## How many displacement parameters does oxygen need in spinel?

**Question.** I am modelling a crystalline MgAl₂O₄ tunnel barrier as unstrained cubic spinel. Oxygen sits at $(u,u,u)$, on a threefold axis along [111], and its site group is $3m$. In the cubic axes I have assumed

- $U_{11}$ = 0.0054 Å²
- $U_{12}$ = 0.0006 Å²

where $U_{ij}=\langle u_iu_j\rangle$ and $\mathbf u$ is the displacement from the mean position.

1. How many more components must I specify?
2. What are the rms displacements along and across [111]?
3. What are the components in hexagonal axes with $c$ along [111]?
4. By what factor does thermal motion reduce the oxygen scattering amplitude at $Q$ = 10 Å⁻¹, for $\mathbf Q$ along and across [111]? Here $Q=4\pi\sin\theta/\lambda$, and the displacements are taken as Gaussian.

---

**Answer.** None: the two values you have fix the whole tensor.

### 1. Counting the free components

In equilibrium, $\mathbf u$ and $R\mathbf u$ are equally probable for every operation $R$ of the site group $G$. Averaging $\mathbf u\mathbf u^T$ therefore gives

$$U=RUR^T\quad\text{for every }R\in G .$$

The group average $U\mapsto\frac1{|G|}\sum_R RUR^T$ projects any symmetric tensor onto the allowed ones. The trace of a projector is the dimension of the space it projects onto, so we need the trace of $U\mapsto RUR^T$. If $R$ has eigenvalues $\lambda_i$, this map has eigenvalues $\lambda_i\lambda_j$ with $i\le j$. Their sum is $\frac12[(\sum_i\lambda_i)^2+\sum_i\lambda_i^2]$. With $\chi(R)=\mathrm{tr}\,R$,

$$n=\frac{1}{2|G|}\sum_{R\in G}\left[\chi(R)^2+\chi(R^2)\right].$$

For $3m$, the terms $\frac12[\chi(R)^2+\chi(R^2)]$ are:

| Operation | Number | $\chi(R)$ | $\chi(R^2)$ | Term |
|---|---|---|---|---|
| identity | 1 | 3 | 3 | 6 |
| threefold rotation | 2 | 0 | 0 | 0 |
| mirror | 3 | 1 | 3 | 2 |

Hence $n=(6+2\cdot0+3\cdot2)/6=2$.

**Other sites.** $R$ and $-R$ act identically on $U$, so each improper operation can be replaced by a proper rotation. A rotation by $\theta$ has $\chi=1+2\cos\theta$ and contributes $2\cos\theta+4\cos^2\theta$. That is 6 for the identity, 2 for rotations of order 2 or 6, and 0 for order 3 or 4. The crystallographic rotation groups then give:

| Site | Rotation groups | $n$ |
|---|---|---|
| triclinic | 1 | 6 |
| monoclinic | 2 | 4 |
| orthorhombic | 222 | 3 |
| uniaxial | 3, 32, 4, 422, 6, 622 | 2 |
| cubic | 23, 432 | 1 |

### 2. The tensor and its principal values

The threefold rotation permutes $x,y,z$ cyclically. It forces equal diagonal elements and equal off-diagonal elements:

$$U=\begin{pmatrix}A&B&B\\B&A&B\\B&B&A\end{pmatrix},\qquad A=U_{11},\quad B=U_{12}.$$

The mirrors swap two coordinates and leave this form unchanged. Applying $U$ to $(1,1,1)$, and to any vector perpendicular to it, gives

$$U_\parallel=A+2B,\qquad U_\perp=A-B .$$

- Along [111]: $U_\parallel$ = 0.00660 Å², an rms displacement of 0.0812 Å.
- In any one direction across it: $U_\perp$ = 0.00480 Å², an rms displacement of 0.0693 Å.

The model ellipsoid is elongated along [111].

### 3. Hexagonal axes

Take $\mathbf a_h\parallel[1\bar10]$, $\mathbf b_h\parallel[01\bar1]$ and $\mathbf c_h\parallel[111]$, with $|\mathbf a_h|=|\mathbf b_h|$. In non-orthogonal axes I use the convention $U^h_{ij}=\mathbf e_i^TU\mathbf e_j$, where $\mathbf e_i$ is the unit vector along the $i$-th **reciprocal** axis:

$$\mathbf e_1=\frac{(2,-1,-1)}{\sqrt6},\quad \mathbf e_2=\frac{(1,1,-2)}{\sqrt6},\quad \mathbf e_3=\frac{(1,1,1)}{\sqrt3}.$$

The first two lie across the axis, with $\mathbf e_1\cdot\mathbf e_2=\frac12$. Therefore

$$U^h_{11}=U^h_{22}=2U^h_{12}=U_\perp,\qquad U^h_{33}=U_\parallel,\qquad U^h_{13}=U^h_{23}=0 .$$

Numerically:

- $U^h_{11}=U^h_{22}$ = 0.00480 Å²
- $U^h_{12}$ = 0.00240 Å²
- $U^h_{33}$ = 0.00660 Å²

So a nonzero $U^h_{12}$ does not mean that the motion across the axis is anisotropic.

### 4. Debye–Waller factors

For Gaussian displacements with zero mean, the amplitude factor is

$$T(\mathbf Q)=\langle e^{i\mathbf Q\cdot\mathbf u}\rangle=\exp\left(-\tfrac12\mathbf Q^TU\mathbf Q\right).$$

The exponent is dimensionless, since Å⁻² multiplies Å². At your $Q$:

- $\mathbf Q\parallel[111]$: $T=\exp(-\frac12Q^2U_\parallel)$ = 0.719
- $\mathbf Q\perp[111]$: $T=\exp(-\frac12Q^2U_\perp)$ = 0.787

The larger displacement along [111] gives the stronger reduction. These numbers follow from your assumed $U_{11}$ and $U_{12}$, so they describe the model barrier.

How does the difference between the two directions depend on $Q$? The plot shows $T$ against $Q$ for $\mathbf Q$ along and across [111], with $U_{11}$ = 0.0054 Å² and $U_{12}$ = 0.0006 Å² held fixed and your $Q$ marked. Both curves start at 1 and fall as $Q$ grows, the one along [111] faster, so the gap between them widens over the range shown.

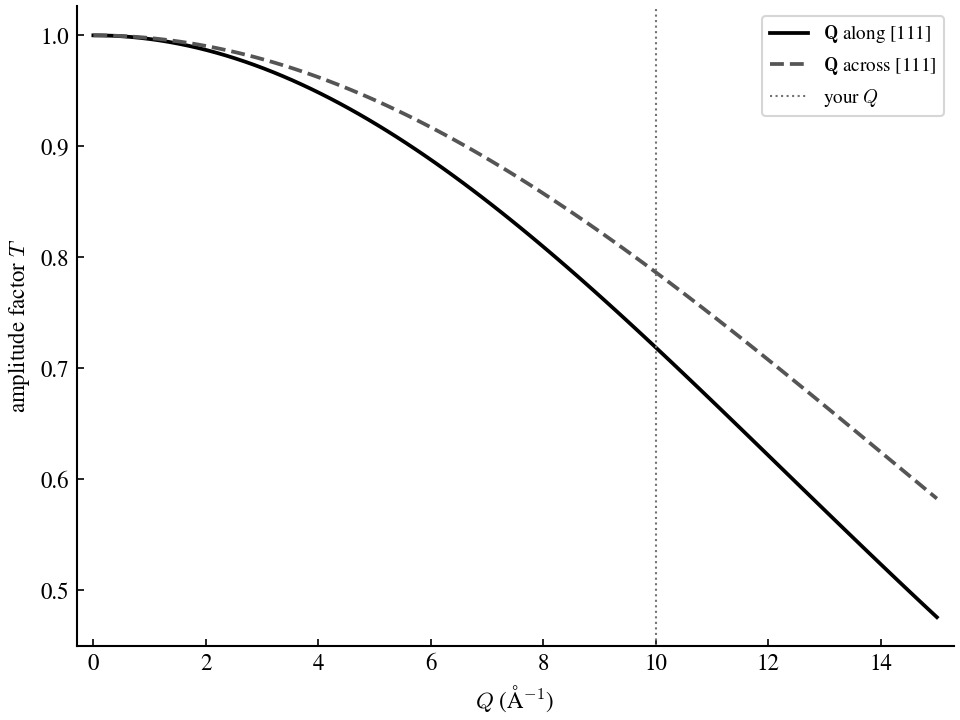

